\section*{Valence edge and its copper weight in a model of CuGaO$_2$}

\subsection*{Problem}

I model delafossite CuGaO$_2$ as an array of identical linear O--Cu--O units, one per formula unit, with no coupling between units. This geometry and the energies below are assumed, so the numbers that I obtain belong to the model. I assign the formal charges Cu$^+$, Ga$^{3+}$ and O$^{2-}$, which give the configuration $3d^{10}$ on copper and $2p^6$ on each oxygen. The basis of one unit consists of the five Cu $3d$ and the six O $2p$ orbitals, taken to be real and orthonormal. Gallium enters through the electron count, and all empty orbitals are taken to lie above the levels of this basis and to be decoupled from them. The electrons are independent, and there is no spin--orbit coupling. The Hamiltonian has the symmetry of the unit: rotations about the axis, mirror planes containing the axis, and inversion at the copper atom.

All six oxygen orbitals have the energy $E_p$, and no matrix element connects two of them. All five copper orbitals have the energy $E_d=E_p+\delta$. Electron energy increases upward, so $\delta>0$ places the metal level above the oxygen level. A single Cu--O bond has the hopping matrix elements $t_\sigma$ and $t_\pi$, which I count as positive. The assumed values are
\begin{equation}
\delta=1.5\ \mathrm{eV},\qquad t_\sigma=1.2\ \mathrm{eV},\qquad t_\pi=0.6\ \mathrm{eV}.
\end{equation}
With the $d$ orbitals removed, the highest filled level would be $E_p$. I therefore measure the rise of the valence edge $E_v$ by $\Delta=E_v-E_p$.

\begin{enumerate}
\item[(a)] Find the levels of one unit, identify the valence edge, and compute $\Delta$.
\item[(b)] Find the copper weight $w$ of the edge state and the distribution of a hole placed in it, with the orbitals held fixed.
\item[(c)] Repeat the calculation of $\Delta$ and $w$ for a comparison model with the same couplings and a filled $d$ level below the oxygen level, at an assumed $\delta'=-4.0$ eV.
\item[(d)] Return to the copper model and shorten both bonds by the fraction $\epsilon=0.01$. Let both hopping elements vary with the bond length $b$ as $b^{-n}$, with an assumed $n=4$, while $E_p$ and $\delta$ stay fixed. Find the changes of $\Delta$ and $w$.
\item[(e)] Find the values of $\delta$ and $t_\sigma$ that would give a prescribed rise $\Delta_*=2.0$ eV and a prescribed weight $w_*=0.75$, with $t_\pi$ unchanged.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Levels and valence edge}

I put the copper atom at the origin and the oxygen atoms 1 and 2 at $z=+b$ and $z=-b$. On both oxygen atoms the positive lobe of each $p$ orbital points along the positive coordinate axis. Rotational symmetry forbids matrix elements between orbitals with different $|m|$, where $m\hbar$ is the angular momentum about $z$, and the mirror planes separate the $x$ orbitals from the $y$ orbitals. Thus $d_{z^2}$ couples to the two $p_z$ orbitals (the $\sigma$ block), $d_{xz}$ to the two $p_x$ orbitals, and $d_{yz}$ to the two $p_y$ orbitals (the two $\pi$ blocks). The orbitals $d_{xy}$ and $d_{x^2-y^2}$ have $|m|=2$, find no partner, and stay at $E_d$.

Inversion leaves a $d$ orbital unchanged and turns $p_1$ into $-p_2$, so that $\langle d|H|p_2\rangle=-\langle d|H|p_1\rangle$. I choose the sign of each $d$ orbital to make $\langle d|H|p_1\rangle=t$ positive, where $t$ stands for $t_\sigma$ or $t_\pi$. In the basis $(d,p_1,p_2)$ each block reads
\begin{equation}
H-E_p=\begin{pmatrix}\delta&t&-t\\ t&0&0\\ -t&0&0\end{pmatrix}.
\end{equation}
The oxygen combinations that are even and odd under inversion are
\begin{equation}
|g\rangle=\frac{|p_2\rangle-|p_1\rangle}{\sqrt2},\qquad
|u\rangle=\frac{|p_1\rangle+|p_2\rangle}{\sqrt2}.
\end{equation}
The two bond contributions cancel in $\langle d|H|u\rangle$, so $u$ is a nonbonding level at $E_p$. They add in $\langle d|H|g\rangle=-\sqrt2\,t$. What remains is a two-level problem in the basis $(d,g)$:
\begin{equation}
H-E_p=\begin{pmatrix}\delta&-V\\ -V&0\end{pmatrix},\qquad V=\sqrt2\,t.
\label{eq:two}
\end{equation}
The coupling $V$ refers to the even combination of both oxygen atoms, which is the origin of the factor $\sqrt2$.

With $\lambda=E-E_p$, the secular equation of \eqref{eq:two} is
\begin{equation}
\lambda(\lambda-\delta)=V^2,
\label{eq:sec}
\end{equation}
and its roots are
\begin{equation}
\lambda_\pm=\frac{\delta\pm R}{2},\qquad R=2\sqrt{\frac{\delta^2}{4}+V^2}.
\label{eq:roots}
\end{equation}
For $V>0$ I have $R>|\delta|$. Hence $\lambda_+$ lies above both $0$ and $\delta$, and $\lambda_-$ lies below both, whichever sign $\delta$ has. The upper root grows with the coupling, since
\begin{equation}
\frac{\partial\lambda_+}{\partial V}=2\frac{V}{R}>0.
\label{eq:dV}
\end{equation}
Because $t_\sigma>t_\pi$, the upper $\sigma$ level is the highest of the eleven levels.

The unit holds $10+2\times6=22$ electrons, which fill all eleven levels with both spins. Uncoupled units give flat bands at these energies, so the upper $\sigma$ level is the valence edge. From here on $V$ and $R$ refer to the $\sigma$ block, $\Delta$ is its root $\lambda_+$, and
\begin{equation}
\boxed{E_v=E_p+\frac{\delta}{2}+\sqrt{\frac{\delta^2}{4}+V^2}}
\label{eq:edge}
\end{equation}
Inserting the data, I find
\begin{align}
V&=\sqrt2\times1.2\ \mathrm{eV}=1.697\ \mathrm{eV},\\
R&=\sqrt{2.25\ \mathrm{eV}^2+11.52\ \mathrm{eV}^2}=3.711\ \mathrm{eV},\\
\Delta&=0.750\ \mathrm{eV}+1.855\ \mathrm{eV}=2.605\ \mathrm{eV}.
\end{align}
At zero coupling the filled $d$ level would already put the edge 1.5 eV above $E_p$. The repulsion between $d$ and $g$ supplies the remaining $\Delta-\delta=1.105$ eV. For the $\pi$ blocks the coupling is $\sqrt2\,t_\pi=0.849$ eV, and their upper level lies 0.723 eV below the edge.

\subsubsection*{(b) Copper weight and the hole}

I write the edge state as $c_d|d\rangle+c_g|g\rangle$. The second row of the eigenvalue equation for \eqref{eq:two} gives $-Vc_d=\Delta\,c_g$, so $c_g/c_d=-V/\Delta$. In an orthonormal basis the copper weight of the normalised state is $w=c_d^2$. Using $V^2=\Delta(\Delta-\delta)$ from \eqref{eq:sec} and $2\Delta-\delta=R$ from \eqref{eq:roots}, I get
\begin{equation}
w=\frac{\Delta^2}{\Delta^2+V^2}=\frac{\Delta}{2\Delta-\delta}=\frac{\Delta}{R},
\label{eq:ratio}
\end{equation}
that is,
\begin{equation}
\boxed{w=\frac12\left[1+\frac{\delta/2}{\sqrt{\delta^2/4+V^2}}\right]}
\label{eq:weight}
\end{equation}
The sign of $\delta$ decides the character of the edge: the metal weight exceeds $1/2$ for $\delta>0$, equals $1/2$ for $\delta=0$, and is below $1/2$ for $\delta<0$. Equation \eqref{eq:weight} also gives
\begin{equation}
w(1-w)=\frac{V^2}{R^2}.
\label{eq:prod}
\end{equation}
The edge state and its orthogonal partner at $\lambda_-$ are
\begin{equation}
\begin{aligned}
|\psi_+\rangle&=\sqrt{w}\,|d\rangle-\sqrt{1-w}\,|g\rangle,\\
|\psi_-\rangle&=\sqrt{1-w}\,|d\rangle+\sqrt{w}\,|g\rangle.
\end{aligned}
\label{eq:states}
\end{equation}
For the data of the problem,
\begin{equation}
w=\frac12\left[1+\frac{1.5\ \mathrm{eV}}{3.711\ \mathrm{eV}}\right]=0.702.
\end{equation}

I check the state against the energy by taking the expectation value of \eqref{eq:two} in $\psi_+$ and using \eqref{eq:prod}:
\begin{equation}
\Delta=w\delta+2\frac{V^2}{R}
=1.053\ \mathrm{eV}+1.552\ \mathrm{eV}
=2.605\ \mathrm{eV}.
\end{equation}
This agrees with part (a). The second term is the expectation value of the Cu--O coupling. It is positive in $\psi_+$, which makes the edge state antibonding. In the bonding partner $\psi_-$ it has the opposite sign.

The same formulas with the $\pi$ coupling complete the level scheme:
\begin{center}
\begin{tabular}{lccc}
\hline
Level & Degeneracy (without spin) & $E-E_p$ (eV) & Cu weight\\
\hline
$\sigma$ antibonding & 1 & $2.605$ & 0.702\\
$\pi$ antibonding & 2 & $1.882$ & 0.831\\
$d_{xy}$, $d_{x^2-y^2}$ & 2 & $1.500$ & 1\\
odd oxygen states $u$ & 3 & $0$ & 0\\
$\pi$ bonding & 2 & $-0.382$ & 0.169\\
$\sigma$ bonding & 1 & $-1.105$ & 0.298\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:states}, the copper weights of a bonding level and its antibonding partner add up to one. The filled unit therefore has ten $d$ electrons at any strength of the coupling. Removing one electron from $\psi_+$ leaves a hole with the weight $w=0.702$ on copper and $(1-w)/2=0.149$ on each oxygen atom. The $d$ occupation of that unit falls to $10-w=9.298$.

\subsubsection*{(c) A metal level below the oxygen level}

The derivation of \eqref{eq:edge} and \eqref{eq:weight} made no use of the sign of $\delta$, and the ordering argument based on \eqref{eq:dV} still selects the upper $\sigma$ level. For $\delta'=-4.0$ eV and the same $V$, I obtain $R'=5.246$ eV and
\begin{align}
\Delta'&=-2.000\ \mathrm{eV}+2.623\ \mathrm{eV}=0.623\ \mathrm{eV},\\
w'&=\frac12\left[1-\frac{4.000\ \mathrm{eV}}{5.246\ \mathrm{eV}}\right]=0.119.
\end{align}
The edge still lies above $E_p$, but most of its weight is now on oxygen, and the whole rise comes from level repulsion. For negative $\delta'$, equation \eqref{eq:sec} bounds that rise:
\begin{equation}
\Delta'=\frac{V^2}{|\delta'|+\Delta'}<\frac{V^2}{|\delta'|}=0.720\ \mathrm{eV}.
\end{equation}

To connect the two models I differentiate \eqref{eq:edge} and \eqref{eq:weight} with respect to $\delta$ at fixed $E_p$ and $V$:
\begin{equation}
\frac{\partial\Delta}{\partial\delta}=\frac12\left[1+\frac{\delta}{R}\right]=w,\qquad
\frac{\partial w}{\partial\delta}=2\frac{V^2}{R^3}>0.
\end{equation}
Raising the metal level thus raises the edge and its metal weight together, and the edge follows the metal level at a rate equal to that weight. With a common $E_p$, the edge of the copper model lies above that of the comparison model by
\begin{equation}
\Delta-\Delta'=\int_{\delta'}^{\delta}w(x)\,dx=1.982\ \mathrm{eV},
\end{equation}
where $w(x)$ is \eqref{eq:weight} with the level offset $x$ in place of $\delta$.

The energy $E-E_p$ of the upper $\sigma$ level, which is the rise $\Delta$, is plotted against $\delta$ at fixed $t_\sigma=1.2$ eV and $t_\pi=0.6$ eV, together with the upper $\pi$ level and the edge at zero coupling, $\max(0,\delta)$. The $\sigma$ level stays highest at every offset, and level repulsion lifts it furthest above the uncoupled edge at $\delta=0$, by $V=1.697$ eV. Its slope is the metal weight, which grows from 0.119 in the comparison model to 0.702 in the copper model.

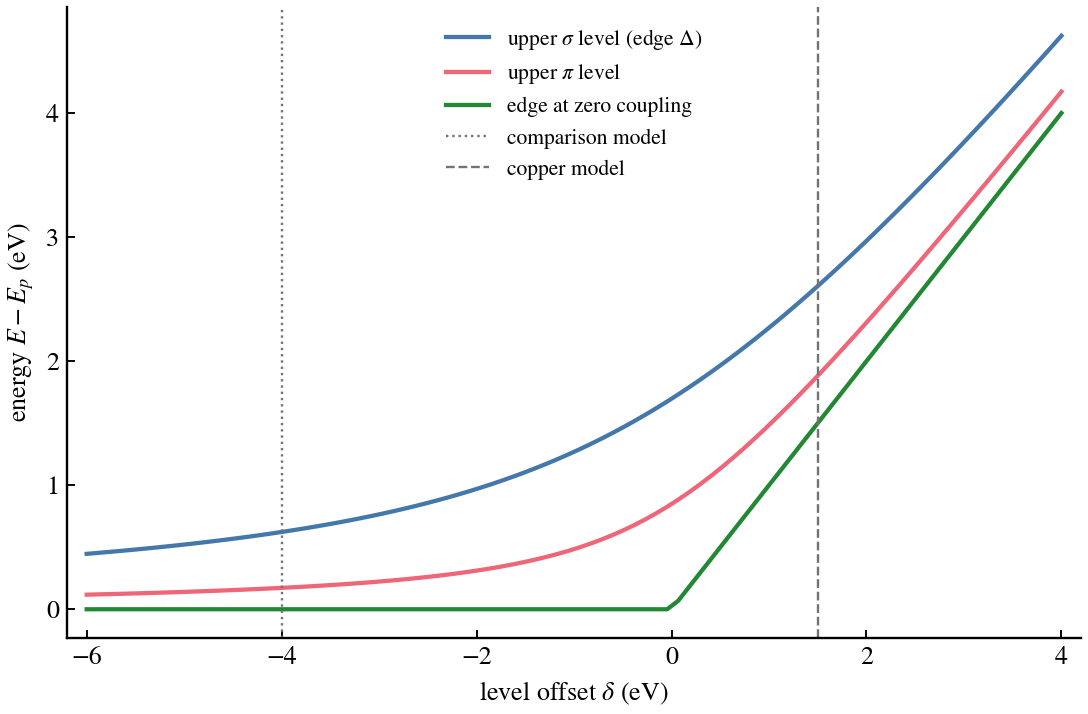

\subsubsection*{(d) Shorter bonds}

Replacing $b$ by $b(1-\epsilon)$ in both bonds preserves the symmetry and multiplies both hopping elements by $(1-\epsilon)^{-n}$. The $\sigma$ level therefore remains the edge. To first order in $\epsilon$, the coupling increases by $n\epsilon V$. I combine this with \eqref{eq:dV} and with $\partial w/\partial V=-2\delta V/R^3$, which follows from \eqref{eq:weight}. Marking the values for the shortened bonds by the subscript $\epsilon$, I have to first order
\begin{equation}
\Delta_\epsilon-\Delta\simeq\frac{2n\epsilon V^2}{R},\qquad
w_\epsilon-w\simeq-\frac{2n\epsilon\,\delta\,V^2}{R^3}.
\end{equation}
These expressions give an upward shift of 62.1 meV and a loss of copper weight of 0.676 percentage points.

For the finite compression I insert $V_\epsilon=V(1-\epsilon)^{-n}=1.767$ eV into \eqref{eq:edge} and \eqref{eq:weight}:
\begin{equation}
\Delta_\epsilon=2.669\ \mathrm{eV},\qquad w_\epsilon=0.695.
\end{equation}
The shift is then 63.9 meV and the loss is 0.673 percentage points. For $\delta>0$ the two ways of lifting the edge thus act oppositely on its character: a higher $d$ level increases the copper weight, whereas a stronger coupling lowers it toward $1/2$.

\subsubsection*{(e) Parameters from a prescribed edge}

Equation \eqref{eq:ratio} gives $R=\Delta/w$. Substituting this into $\delta=2\Delta-R$ and into $V=R\sqrt{w(1-w)}$, which is \eqref{eq:prod}, I find
\begin{equation}
\delta=\Delta\left(2-\frac1w\right),\qquad V=\Delta\sqrt{\frac{1-w}{w}}.
\end{equation}
Each pair with $\Delta>0$ and $0<w<1$ therefore fixes one offset and one positive coupling. For $\Delta_*=2.0$ eV and $w_*=0.75$ the result is
\begin{equation}
\delta_*=1.333\ \mathrm{eV},\qquad
V_*=1.155\ \mathrm{eV},\qquad
t_{\sigma*}=\frac{V_*}{\sqrt2}=0.816\ \mathrm{eV}.
\end{equation}
The inversion presupposes that the edge is the upper $\sigma$ level. Since $t_{\sigma*}$ exceeds $t_\pi=0.6$ eV, equation \eqref{eq:dV} confirms that this premise holds for the new parameters.